\textbf{Lecturer:} We follow one abrasive grain, fixed in a polishing pad, as it is seen from the rotating wafer. Pad and wafer are rigid, meet in one plane, and turn about axes normal to that plane. The axes stay in place, a distance $e>0$ apart. The platen, which carries the pad, has the constant angular velocity $\omega_p>0$. The wafer has the constant angular velocity $\omega_w$, which may be positive, negative or zero. Both are counted positive anticlockwise, viewed from the same side. The grain is a point of the pad at a distance $r>0$ from the platen axis, and the wafer is a disc of radius $a$ centred on its own axis. One platen turn takes the time $T=2\pi/\omega_p$. Suppose that
\begin{equation}
\frac{\omega_w}{\omega_p}=\frac{p}{q},
\label{eq:ratio}
\end{equation}
where $p$ and $q$ are integers without a common factor and $q\ge 1$. I claim that the full path of the grain in the wafer frame closes after $q$ platen turns and has $q$-fold rotational symmetry about the wafer centre. For equal speeds it is a circle of radius $e$.

\textbf{Student:} The grain can leave the wafer on every turn. What is its path in the wafer frame while it is somewhere else on the platen?

\textbf{Lecturer:} Extend the coordinate axes painted on the wafer over the whole plane. The full path is the set of positions of the grain in those coordinates for all real times, whether or not it lies under the wafer. We shall cut out the part under the wafer afterwards. I say that the path closes after a time $\tau>0$ if the motion repeats with period $\tau$, and the closing time is the smallest such $\tau$.

\textbf{Student:} Then we need those coordinates first.

\textbf{Lecturer:} Represent points of the plane by complex numbers, and write exponentials as $\exp$, so that $e$ is reserved for the offset. In the machine frame, put the platen axis at the origin and the wafer axis at the real point $e$. If the grain has the polar angle $\varphi$ at $t=0$, its position is
\begin{equation}
z(t)=r\exp[i\theta(t)],\qquad \theta(t)=\omega_p t+\varphi .
\label{eq:machine}
\end{equation}
Its position relative to the wafer centre is $z-e$. Let the wafer's coordinate axes be parallel to those of the machine at $t=0$. At time $t$ they have turned through $\omega_w t$, so a point with wafer coordinate $\zeta$ lies at $z=e+\zeta\exp(i\omega_w t)$. Solving for $\zeta$ gives
\begin{equation}
\zeta(t)=\bigl\{r\exp[i\theta(t)]-e\bigr\}\exp(-i\omega_w t),
\label{eq:product}
\end{equation}
or, multiplied out,
\begin{equation}
\zeta(t)=r\exp\{i[(\omega_p-\omega_w)t+\varphi]\}-e\exp(-i\omega_w t).
\label{eq:sum}
\end{equation}

\textbf{Student:} The angular frequencies in that sum are $\omega_p-\omega_w$ and $-\omega_w$. Why should I count platen turns, when $\omega_p$ does not appear there by itself?

\textbf{Lecturer:} It is the difference of those two frequencies, and the product form \eqref{eq:product} shows what that implies. Advance the time by $kT$, with $k$ an integer. The angle $\theta$ grows by $2\pi k$, so the factor in braces is unchanged. The last factor is multiplied by $\exp(-i\omega_w kT)$, and $\omega_w T=2\pi p/q$ by \eqref{eq:ratio}. Hence, for every $t$,
\begin{equation}
\zeta(t+kT)=\exp\!\left(-\frac{2\pi i\,kp}{q}\right)\zeta(t).
\label{eq:shift}
\end{equation}
Each platen turn therefore draws a copy of the piece drawn in the preceding turn, rotated about the wafer centre through $-2\pi p/q$. For $k=q$ the factor is $\exp(-2\pi i p)=1$, so
\begin{equation}
\zeta(t+qT)=\zeta(t).
\label{eq:closure}
\end{equation}
The path closes after $q$ platen turns, during which the wafer makes $p$ turns, counted with their sign.

\textbf{Student:} That shows that $q$ turns suffice, but I think fewer can do. Take $r=e$. Whenever $\theta$ is a multiple of $2\pi$, the braces in \eqref{eq:product} vanish and the grain is at the wafer centre. It comes back after one turn, whatever $q$ is.

\textbf{Lecturer:} It comes back to that point, but a repetition of the motion also requires the same velocity. Differentiate \eqref{eq:sum}:
\begin{equation}
\dot\zeta=i(\omega_p-\omega_w)\,r\exp\{i[(\omega_p-\omega_w)t+\varphi]\}
+i\omega_w e\exp(-i\omega_w t).
\end{equation}
By \eqref{eq:sum}, the quantity multiplying $i(\omega_p-\omega_w)$ equals $\zeta+e\exp(-i\omega_w t)$. Substituting it and collecting the terms in $e$ gives
\begin{equation}
\dot\zeta=i(\omega_p-\omega_w)\,\zeta+i\omega_p e\exp(-i\omega_w t).
\label{eq:velocity}
\end{equation}
In your example the velocity at the centre is $i\omega_p e\exp(-i\omega_w t)$. Its direction changes by $-2\pi p/q$ from one visit to the next, so for $q>1$ the grain leaves the centre in a different direction on its second visit.

\textbf{Student:} That disposes of my example. It does not exclude a shorter period for another grain, perhaps one that is no whole number of turns.

\textbf{Lecturer:} Then take any $\tau>0$, and suppose that position and velocity at some instant $t+\tau$ both equal their values at $t$. Every period has this property. Subtract \eqref{eq:velocity} at the two instants. The terms in $\zeta$ cancel and leave
\begin{equation}
i\omega_p e\exp(-i\omega_w t)\bigl[\exp(-i\omega_w\tau)-1\bigr]=0 .
\end{equation}
Since $\omega_p e\neq0$, we have $\exp(-i\omega_w\tau)=1$. The last factor of \eqref{eq:product} is thus the same at both instants, and equality of the positions reduces to
\begin{equation}
r\exp[i\theta(t)]\bigl[\exp(i\omega_p\tau)-1\bigr]=0 .
\end{equation}
Since $r>0$, we also have $\exp(i\omega_p\tau)=1$. There are consequently integers $k\ge1$ and $l$ with
\begin{equation}
\omega_p\tau=2\pi k,\qquad \omega_w\tau=2\pi l .
\label{eq:integers}
\end{equation}
The first relation says that $\tau=kT$ is a whole number of platen turns. Dividing the second by the first gives $l/k=p/q$, or $lq=kp$. So $q$ divides $kp$, and because it has no factor in common with $p$, it divides $k$. The smallest choice is $k=q$, which \eqref{eq:closure} shows to be a period. The closing time is therefore
\begin{equation}
\tau_{\mathrm{c}}=qT=\frac{2\pi q}{\omega_p},
\label{eq:time}
\end{equation}
independent of $r$, $\varphi$ and $e$. The argument leading to \eqref{eq:integers} did not use \eqref{eq:ratio}, and it forces $\omega_w/\omega_p=l/k$. With an irrational speed ratio, the path does not close.

\textbf{Student:} I accept the closure, but the symmetry does not follow yet. For $p/q=2/5$, equation \eqref{eq:shift} rotates the path by two fifths of a revolution per platen turn. Fivefold symmetry needs a rotation by one fifth.

\textbf{Lecturer:} We are free to choose $k$. Since $p$ and $q$ have no common factor, B\'ezout's identity supplies integers $m$ and $n$ with $mp+nq=1$. Put $k=-m$ in \eqref{eq:shift} and use $mp/q=1/q-n$:
\begin{equation}
\zeta(t-mT)=\exp\!\left(\frac{2\pi i}{q}-2\pi i n\right)\zeta(t)
=\exp\!\left(\frac{2\pi i}{q}\right)\zeta(t).
\label{eq:symmetry}
\end{equation}
As $t$ runs over all real times, so does $t-mT$. The left side therefore sweeps out the full path, while the right side sweeps out the full path rotated through $2\pi/q$ about the wafer centre. The two sets are equal, which is the $q$-fold symmetry. In your case $m=3$ and $n=-1$: going back three platen turns rotates the path by six fifths of a revolution, which has the same effect as one fifth.

\textbf{Student:} A figure with tenfold symmetry would pass that test too. Could the order be higher than $q$?

\textbf{Lecturer:} Look at the distance from the wafer centre. The last factor of \eqref{eq:product} has modulus one, so
\begin{equation}
|\zeta|^2=(r\cos\theta-e)^2+r^2\sin^2\theta=r^2+e^2-2re\cos\theta .
\label{eq:distance}
\end{equation}
The path lies in the ring $|r-e|\le|\zeta|\le r+e$. Because $re>0$, it touches the outer boundary if and only if $\cos\theta=-1$, that is, at the times $t_k=t_0+kT$ with $t_0=(\pi-\varphi)/\omega_p$. By \eqref{eq:shift}, the points of contact are
\begin{equation}
\zeta(t_k)=\exp\!\left(-\frac{2\pi i\,kp}{q}\right)\zeta(t_0).
\end{equation}
A rotation through an angle $\beta$ about the wafer centre preserves $|\zeta|$. If it maps the path onto itself, it must carry $\zeta(t_0)$ to one of these points. Since $\zeta(t_0)\neq0$, this requires $\exp(i\beta)=\exp(-2\pi i\,kp/q)$ for some $k$, so $\beta$ is a multiple of $2\pi/q$. Equation \eqref{eq:symmetry}, applied repeatedly, shows that every such multiple is a symmetry. The order of the rotational symmetry about the wafer centre is thus $q$ and no higher.

\textbf{Student:} All this concerns the full path. Does the symmetry survive when we keep just the part under the wafer?

\textbf{Lecturer:} That part is the intersection of the path with the disc $|\zeta|\le a$. A rotation through $2\pi/q$ maps each of the two sets onto itself, so it maps their intersection onto itself. We can also locate that part. Suppose $|r-e|<a<r+e$, so that the grain both enters and leaves the disc. By \eqref{eq:distance}, the condition $|\zeta|\le a$ becomes $\cos\theta\ge\cos\theta_0$, where
\begin{equation}
\theta_0=\arccos\frac{r^2+e^2-a^2}{2re},\qquad 0<\theta_0<\pi .
\label{eq:halfangle}
\end{equation}
The grain is under the wafer while $\theta$ lies within $\theta_0$ of a multiple of $2\pi$. It makes one pass per platen turn, lasting
\begin{equation}
t_{\mathrm{pass}}=\frac{2\theta_0}{\omega_p},
\label{eq:pass}
\end{equation}
independent of $\omega_w$. One closing time contains $q$ passes, each a rotated copy of the one before.

\textbf{Student:} Now for equal speeds. The grain goes round a circle of radius $r$ in the machine frame. Why should the radius become $e$ in the wafer frame?

\textbf{Lecturer:} Equal speeds means $\omega_w=\omega_p=\omega$, with the same sense of rotation, so $p=q=1$. The first term of \eqref{eq:sum} is then constant:
\begin{equation}
\zeta(t)=r\exp(i\varphi)-e\exp(-i\omega t),\qquad
\bigl|\zeta(t)-r\exp(i\varphi)\bigr|=e .
\label{eq:circle}
\end{equation}
This is a circle of radius $e$, traversed clockwise once in the time $T$. The grain's place on the pad fixes the centre $r\exp(i\varphi)$ and has no effect on the radius. Indeed, if you subtract \eqref{eq:circle} for two grains, the time-dependent terms cancel. The vector joining them is constant, so in the wafer frame the pad translates without rotating. Every grain then copies the motion of the platen axis, $-e\exp(-i\omega t)$, which stays at the distance $e$ from the wafer centre.

Equation \eqref{eq:velocity} reduces to $\dot\zeta=i\omega e\exp(-i\omega t)$, so all grains slide over the wafer at the same constant speed. That speed, the length of the full path, and the length of one pass, from \eqref{eq:pass}, are
\begin{equation}
v=\omega e,\qquad L=vT=2\pi e,\qquad s=v\,t_{\mathrm{pass}}=2e\theta_0 .
\label{eq:lengths}
\end{equation}

\textbf{Student:} But a circle is symmetric under every rotation, and you have just proved that the order is $q$, which is now one.

\textbf{Lecturer:} The proof concerned rotations about the wafer centre. The circle \eqref{eq:circle} is centred a distance $r>0$ away from that point. It has a single point farthest from the wafer centre, and a rotation about the wafer centre moves that point unless the angle is a multiple of $2\pi$. The order is one, as the theorem requires.

\textbf{Student:} One more objection. The ratio $(q+1)/q$ is in lowest terms and is as close to one as I like. Its path takes $q$ turns to close, while equal speeds take one. Can the motion jump like that?

\textbf{Lecturer:} The closing time jumps, while the position at a given time varies continuously. Keep $\omega_p$ fixed and call the equal-speed solution $\zeta_1(t)$. Equation \eqref{eq:product} gives $\zeta=\zeta_1\exp[-i(\omega_w-\omega_p)t]$. With $|\zeta_1|\le r+e$ and $|\exp(ix)-1|\le|x|$ for real $x$, we obtain
\begin{equation}
|\zeta(t)-\zeta_1(t)|\le(r+e)\,|\omega_w-\omega_p|\,|t| .
\end{equation}
Over any fixed time interval the difference tends to zero as the speeds approach each other. For your ratio, the circle drifts about the wafer centre through $-2\pi/q$ per platen turn, and it needs $q$ turns to complete one revolution.

\textbf{Student:} Then put in numbers, with platen and wafer both at 60 rpm and an offset of 150 mm.

\textbf{Lecturer:} The angular velocity is $\omega={}$6.28 rad/s. Since $q=1$, equation \eqref{eq:time} gives closure after one platen turn, or 1 s. Every grain describes a circle of radius 150 mm in the wafer frame. By \eqref{eq:lengths}, its length is 942 mm and the sliding speed is 0.942 m/s.

For the part under the wafer, take a model with an assumed wafer radius $a={}$100 mm and a grain at an assumed radius $r={}$180 mm. The centre of this grain's circle lies 180 mm from the wafer centre, and the grain's distance from the wafer centre runs between 30 mm and 330 mm. The wafer radius lies between these limits, so \eqref{eq:halfangle} applies and gives $\theta_0={}$0.589 rad. Each pass lasts 0.187 s and covers an arc of length $s={}$177 mm, which is the fraction $\theta_0/\pi={}$0.187 of the full circle. The grain retraces this same arc of the wafer on every platen turn.

The plot below shows the grain's distance from the wafer centre, from \eqref{eq:distance}, over one platen turn with $r={}$180 mm and $e={}$150 mm. The grain is under the wafer where the curve lies below the line $a={}$100 mm, between the crossings at $\theta=\pm\theta_0$ with $\theta_0={}$0.589 rad. The curve is the same for every wafer speed: $\omega_w$ changes the direction in which the grain lies from the wafer centre, but not its distance.

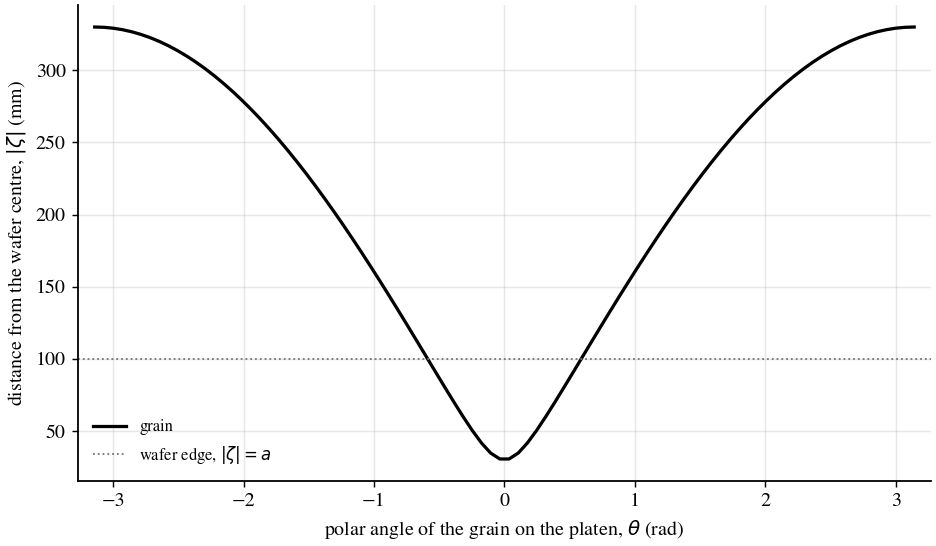

